# Where the total pressure over your film is least

Dear colleague,

For your zinc sulfide phosphor film in a closed cell, I take a model film of a line compound MX, with M in the place of zinc and X in that of sulfur. Its vapour is assumed to consist of atoms M and molecules X₂. The claim is that, at fixed temperature, the total pressure is least when the vapour has the composition of the solid. A vapour cell with three states is enough to prove this for the model.

**The model**

Divide the vapour space into independent cells of volume $v$. Each cell is empty, holds one M, or holds one X₂. The statistical weights of these states are $1$, $a$ and $b$, with

$$a=\frac{f_{\rm M}v}{kT},\qquad b=\frac{f_{{\rm X}_2}v}{kT}.$$

Here the fugacity $f_i$ is the pressure that an ideal gas of species $i$ would have at the same chemical potential. The molecules move classically within a cell, so each weight is proportional to $v$.

The solid exchanges atoms with the vapour through

$$\mathrm{MX(s)}\rightleftharpoons \mathrm{M(g)}+\tfrac12\,\mathrm{X_2(g)}.$$

I take the Gibbs energy of the solid per formula unit to depend on temperature alone, which drops its pressure term. Equilibrium then fixes

$$f_{\rm M}f_{{\rm X}_2}^{1/2}=K=p_0^{3/2}\,e^{-\Delta G^\circ/kT},$$

where $\Delta G^\circ$ is the standard Gibbs energy of the reaction as written, per formula unit, and $p_0$ is the standard pressure. In terms of the weights,

$$a\,b^{1/2}=\kappa,\qquad \kappa=K\left(\frac{v}{kT}\right)^{3/2}.$$

One freedom remains: the vapour can be richer in M or in X. Let $b_0=(\kappa/2)^{2/3}$ and write

$$a=2b_0e^{s},\qquad b=b_0e^{-2s}.$$

The product $ab^{1/2}=2b_0^{3/2}=\kappa$ holds for every real $s$. Since $f_{\rm M}$ is proportional to $e^{\mu_{\rm M}/kT}$, the variable $s$ is the shift of the chemical potential of M, in units of $kT$, from its value at $a=2b$.

**Closed solution**

The grand partition function of one cell is $\xi=1+a+b$. The cells are independent, so the pressure follows from

$$\frac{Pv}{kT}=\ln\xi=\ln\!\left[1+b_0\left(2e^{s}+e^{-2s}\right)\right].$$

Its derivative is

$$\frac{d}{ds}\frac{Pv}{kT}=\frac{a-2b}{\xi}=\langle N_{\rm M}\rangle-\langle N_{\rm X}\rangle .$$

The means count atoms per cell, and each X₂ contributes two atoms of X. The numerator is $2b_0(e^{s}-e^{-2s})$, which is negative for $s<0$, zero at $s=0$ and positive for $s>0$. The pressure therefore has one minimum, at $a=2b$. There the vapour contains equal numbers of M and X atoms, as the solid does, and

$$P_{\min}=\frac{kT}{v}\ln\!\left[1+3\left(\frac{K}{2}\right)^{2/3}\frac{v}{kT}\right].$$

**A dense case with simple numbers**

Choose $\kappa=2$, so that $b_0=1$. Halving and doubling the fugacity of M from its value at the minimum gives the outer rows of this table.

| $a$ | $b$ | $\langle N_{\rm M}\rangle$ | $\langle N_{\rm X}\rangle$ | $Pv/kT$ |
|---|---|---|---|---|
| 1 | 4 | 1/6 | 4/3 | 1.79 |
| 2 | 1 | 1/2 | 1/2 | 1.39 |
| 4 | 1/4 | 16/21 | 2/21 | 1.66 |

The middle row is the minimum, with $Pv/kT=\ln 4$. An ideal gas at the same fugacities would have $Pv/kT=a+b=3$. Exclusion within a cell has changed the value of the minimum pressure but has left the composition at the minimum unchanged.

Both curves in the figure are lowest at $s=0$, where the vapour has the composition of the solid, although the three-state cell lies below the ideal gas throughout. Plotted is $Pv/kT$ against $s$ at fixed $\kappa=2$, with the same fugacities for both curves at each $s$.

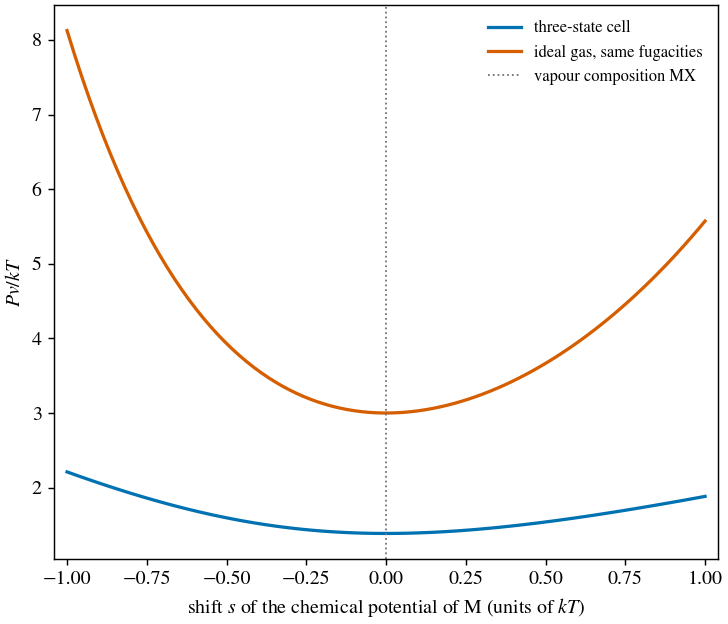

**The ideal-gas limit**

For $v\to0$ at fixed $K$ and $T$, the logarithm reduces to its first-order term and the fugacities become partial pressures. This gives

$$p_{\rm M}=2p_{{\rm X}_2},\qquad p_{{\rm X}_2}=\left(\frac K2\right)^{2/3},\qquad P_{\min}=3\left(\frac K2\right)^{2/3}.$$

The same result follows directly from $P=p_{{\rm X}_2}+K\,p_{{\rm X}_2}^{-1/2}$. Setting the derivative with respect to $p_{{\rm X}_2}$ to zero gives $p_{{\rm X}_2}^{3/2}=K/2$, and then $p_{\rm M}=K\,p_{{\rm X}_2}^{-1/2}=2p_{{\rm X}_2}$.

For numbers, set the cell at 1200 K with $p_0=$ 100000 Pa, and use an assumed $\Delta G^\circ$ of 1.4 eV. The formula to evaluate is

$$p_{{\rm X}_2}=p_0\left(\tfrac12e^{-\Delta G^\circ/kT}\right)^{2/3}.$$

It gives $p_{{\rm X}_2}=$ 7.58 Pa, $p_{\rm M}=$ 15.2 Pa and $P_{\min}=$ 22.7 Pa. These are pressures of the model film, since they rest on the assumed $\Delta G^\circ$.

The three-state cell can be compared with this limit at an assumed $v$ of 1 nm³. Let $y=P_{\min}v/kT$, with the ideal-gas $P_{\min}$. For $y>0$, $y-y^2/2<\ln(1+y)<y$. The cell model's minimum pressure is therefore below the ideal value by a fraction smaller than $y/2=$ 6.9 × 10⁻⁷.

**Away from the minimum**

In the ideal-gas limit the whole curve is

$$\frac{P}{P_{\min}}=\frac{2e^{s}+e^{-2s}}{3}=1+s^2+O(s^3).$$

Doubling $p_{\rm M}$ from its value at the minimum raises the total pressure by a factor 17/12, to 32.2 Pa. Halving $p_{\rm M}$ raises it by a factor 5/3, to 37.9 Pa, because equilibrium then requires four times the pressure of X₂.

**Comparison with the general statement**

Now let the vapour contain any molecules built from M and X, with any interactions. Let $n_{\rm M}$ and $n_{\rm X}$ be the total densities of atoms in the vapour, whatever molecules carry them. At fixed temperature the Gibbs–Duhem relation reads

$$dP=n_{\rm M}\,d\mu_{\rm M}+n_{\rm X}\,d\mu_{\rm X}.$$

Under the same premise about the solid, $\mu_{\rm M}+\mu_{\rm X}$ is constant, so $d\mu_{\rm X}=-d\mu_{\rm M}$ and

$$\frac{dP}{d\mu_{\rm M}}=n_{\rm M}-n_{\rm X}.$$

The pressure is stationary where the vapour has the composition of MX. For a vapour of volume $V$ with $PV=kT\ln\Xi$, a second differentiation gives

$$\frac{d^2P}{d\mu_{\rm M}^2}=\frac{\mathrm{Var}(N_{\rm M}-N_{\rm X})}{VkT}\ge0,$$

so the stationary point is a minimum. The three-state cell reproduces both relations with $V=v$. At its minimum the variance is $6b_0/(1+3b_0)$, which equals 3/2 in the dense case above.

The general argument thus fixes the composition at the minimum. The value $3(K/2)^{2/3}$ needs two further premises: a vapour of M and X₂, and ideal-gas behaviour.

**What this means for your closed cell**

Suppose the model film is sealed in an evacuated cell, some film remains at equilibrium, no other condensed phase forms and the walls take up nothing. The film keeps the composition MX, so it has released equal numbers of M and X atoms. The vapour is then at $s=0$, and the cell settles at the minimum pressure for its temperature. If you add an excess of M or of X to the vapour under the same conditions, $\langle N_{\rm M}\rangle-\langle N_{\rm X}\rangle$ is no longer zero, and the total equilibrium pressure is higher.